# Dielectric plate in a pulsed plasma: how fast is a "fast" step?

A fused-silica plate of thickness $d$ = 1 mm lies on an electrode in a hydrogen plasma, and the electrode is stepped negative by $V_0$ = 20 kV. For an uncharged plate of relative permittivity $K$ I have the matrix-sheath thickness

$$s=\sqrt{s_0^2+D^2}-D,\qquad D=d/K,$$

where $s_0$ is the thickness without the plate, and the sheath receives the fraction $(s/s_0)^2$ of $V_0$. The derivation takes the step to be so fast that the ions do not move. Where does that enter, what is the first correction for a finite rise time, and how large is it for my plate?

---

## Answer

The frozen ions enter through the voltage across the sheath; the expression for the voltage across the plate survives their motion. A finite rise time makes the sheath thicker and its share of the voltage smaller, both at second order in the rise time.

### Premises

I use SI units and planar geometry, with $x$ measured from the exposed face of the plate into the plasma. The plasma is at zero potential. The electrode is at $-V(t)$, with a linear ramp $V=V_0t/t_r$ for $0\le t\le t_r$.

- At $t=0$ there is no sheath and the plate carries no free charge. Ions of charge $e$ and mass $m$ are at rest with uniform density $n$. They move without collisions, and no new ones are created.
- The electrons are cold and inertialess. They are absent from $0<x<s(t)$ and keep the plasma beyond it neutral and free of field.
- The plate is an insulator with constant $K$. An ion that reaches it leaves its charge on the face and releases no electron.

Define

$$s_0^2=\frac{2\epsilon_0V_0}{en},\qquad \omega^2=\frac{ne^2}{\epsilon_0m},\qquad \eta=\omega t_r .$$

The fast step is the limit $\eta\to0$. I drop that assumption and keep the others.

### Where the assumption enters

Label each ion by its starting position $x_0$ and write its position as $x=x_0-\xi(x_0,t)$, so that $\xi$ is its displacement towards the plate. Suppose that the sheath edge advances and that ions do not overtake each other; both are checked below.

Ions beyond the edge have not yet felt a field. The uncovered charge per unit area is therefore $ens$, whether it is still in flight or already on the face. Gauss's law gives a field of magnitude $ens/(K\epsilon_0)$ in the plate, and a voltage across it of

$$V_d=\frac{en}{\epsilon_0}\,sD. \tag{1}$$

The sheath voltage depends on where the charge sits. A sheet of charge $en\,dx_0$ at distance $x$ sends its field towards the electrode and adds $en\,x\,dx_0/\epsilon_0$ to the drop across the sheath. The ions with $x_0<a$, where $\xi(a,t)=a$, have landed and add nothing. Thus

$$V_s=\frac{en}{\epsilon_0}\int_a^s(x_0-\xi)\,dx_0=\frac{en}{\epsilon_0}\left(\frac{s^2}{2}-M+R\right),$$

$$M=\int_0^s\xi\,dx_0,\qquad R=\int_0^a(\xi-x_0)\,dx_0 .$$

Here the trajectories of landed ions are continued formally past the face, and $R$ removes their contribution again. The balance $V_s+V_d=V$ becomes

$$s^2+2sD-2M+2R=s_0^2\,\frac{t}{t_r}. \tag{2}$$

**Freezing the ions means setting $\xi=0$**, so that $M=R=0$ and the face stays uncharged. At $t=t_r$, equation (2) then gives your thickness and your sheath fraction $f=V_s/V_0$, which I mark with the subscript $m$ for "matrix":

$$s_m=\sqrt{s_0^2+D^2}-D,\qquad f_m=\frac{s_m^2}{s_0^2}=1-\frac{2s_mD}{s_0^2}.$$

### Letting the ions move

The ion $x_0$ starts to move at the time $t_0$ when the edge passes it, $s(t_0)=x_0$. From then on the charge between it and the edge is $en(s-x_0)$, so $\ddot\xi=\omega^2(s-x_0)$ and

$$\xi(x_0,t)=\omega^2\int_{t_0}^{t}(t-t')\,[s(t')-x_0]\,dt'. \tag{3}$$

This gives $\partial x/\partial x_0=1+\omega^2(t-t_0)^2/2>0$, so there is no overtaking. Differentiating the voltage balance gives $(s+D)\dot s=s_0^2/(2t_r)+\int_a^s\dot\xi\,dx_0>0$, so the edge advances.

Integrate (3) over $x_0$ and exchange the order of integration. At each $t'$ the label runs from $0$ to $s(t')$, which leaves

$$M(t)=\frac{\omega^2}{2}\int_0^t(t-t')\,s(t')^2\,dt'. \tag{4}$$

At fixed $D/s_0$, both $\xi$ and $M$ are of order $\eta^2$. The landed layer has $a\simeq\xi(0,t)$ to leading order, so $R\simeq\xi(0,t)^2/2$ is of order $\eta^4$. The first correction therefore comes from $M$.

### The first correction

To order $\eta^2$ we may put into (4) the frozen-ion thickness $u(t)$, which obeys $u^2+2uD=s_0^2t/t_r$. With $u$ as the integration variable, $dt=2t_r(u+D)\,du/s_0^2$ and $s_0^2=s_m(s_m+2D)$, so

$$M(t_r)=\frac{\eta^2}{s_0^4}\int_0^{s_m}u^2(u+D)(s_0^2-u^2-2uD)\,du=\eta^2\,\frac{s_m^2\,(5s_m^2+14s_mD+10D^2)}{60\,(s_m+2D)^2}.$$

Put $s=s_m+s_1$ in (2) and linearise: $(s_m+D)s_1=M$. With $r=D/s_m$, the thickness at the end of the ramp is corrected by

$$\boxed{\;\frac{s_1}{s_m}=g\,\eta^2,\qquad g=\frac{5+14r+10r^2}{60\,(1+r)(1+2r)^2}\;} \tag{5}$$

The coefficient is $1/12$ at $r=0$ and smaller for $r>0$. By (1), the plate voltage rises by the same relative amount, and the sheath loses what the plate gains:

$$\boxed{\;f=1-\frac{2sD}{s_0^2}=f_m-(1-f_m)\,g\,\eta^2+O(\eta^4)\;} \tag{6}$$

The signs follow from the charge picture above. Ions that have moved towards the plate support less voltage, so the edge must uncover more of them, and the added charge raises the field in the plate.

The rule $f=(s/s_0)^2$ does not survive this correction. With the corrected thickness it would predict a change of $+2f_mg\eta^2$, opposite in sign to (6).

### Size for your plate

I model the plate with an assumed $K$ = 4, and the plasma with an assumed density $n$ = 10¹⁰ cm$^{-3}$ and protons as the assumed ion species. The figures below belong to this model.

The scales are $D$ = 0.250 mm, $s_0$ = 14.87 mm and $1/\omega$ = 7.60 ns. The fast step gives $s_m$ = 14.62 mm and $f_m$ = 0.9669, which puts 19.34 kV across the sheath and 661 V across the plate. With $r$ = 0.0171, the coefficient in (5) is $g$ = 0.0803.

For three assumed rise times, (5) and (6) give:

| $t_r$ (ns) | $\eta$ | $s_1$ (mm) | $s_1/s_m$ (%) | Voltage moved from sheath to plate (V) |
|---|---|---|---|---|
| 1 | 0.132 | 0.0204 | 0.139 | 0.921 |
| 2 | 0.263 | 0.0814 | 0.557 | 3.68 |
| 4 | 0.527 | 0.326 | 2.23 | 14.7 |

At 4 ns the sheath fraction falls to $f$ = 0.9662. Its change is less than a thousandth, because (6) carries the factor $1-f_m$ = 0.0331. Inserting the corrected thickness into $(s/s_0)^2$ would instead give 1.010, more than the whole applied voltage.

### The next term and the range of validity

Write $s=s_m+s_1+s_2$ with $s_2$ of order $\eta^4$. Collecting that order in (2) gives

$$s_2=\frac{2M_2-\xi_0^2-s_1^2}{2(s_m+D)},$$

$$M_2=\omega^2\int_0^{t_r}(t_r-t)\,u(t)\,s_1(t)\,dt,\qquad \xi_0=\omega^2\int_0^{t_r}(t_r-t)\,u(t)\,dt .$$

The function $s_1(t)$ is (5) with $t_r$ replaced by $t$ and $s_m$ by $u(t)$, since the first part of a linear ramp is itself a linear ramp.

For the model plate these integrals give $s_2/s_1=-C\eta^2$ with $C$ = 0.414. At 4 ns the next term thus takes back 11 % of the first correction, both in the thickness and, by (1), in the voltage. The two terms become equal in magnitude at $t_r=1/(\omega\sqrt C)$ = 12 ns. Equations (5) and (6) hold under the premises listed above for $C\eta^2\ll1$, that is, for rise times short compared with this one.

The first correction $s_1/s_m$ is compared in the plot with the two-term sum $(s_1+s_2)/s_m$ as the rise time grows, for the model plate with $K$ = 4, $n$ = 10¹⁰ cm$^{-3}$ and $V_0$ = 20 kV. The curves stay close up to about 4 ns, where (5) gives 2.23 %, and separate quickly beyond it. The sum turns over and returns to zero at 12 ns, but there the two terms cancel and the truncated expansion no longer describes the sheath.

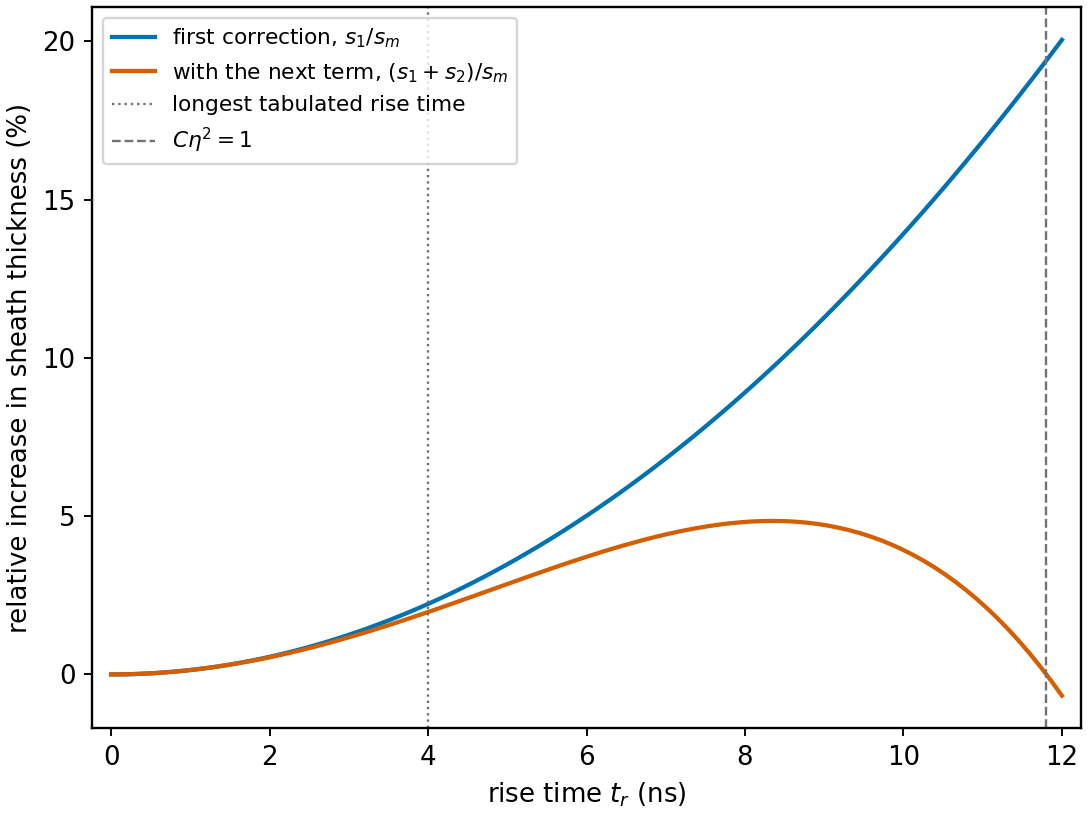

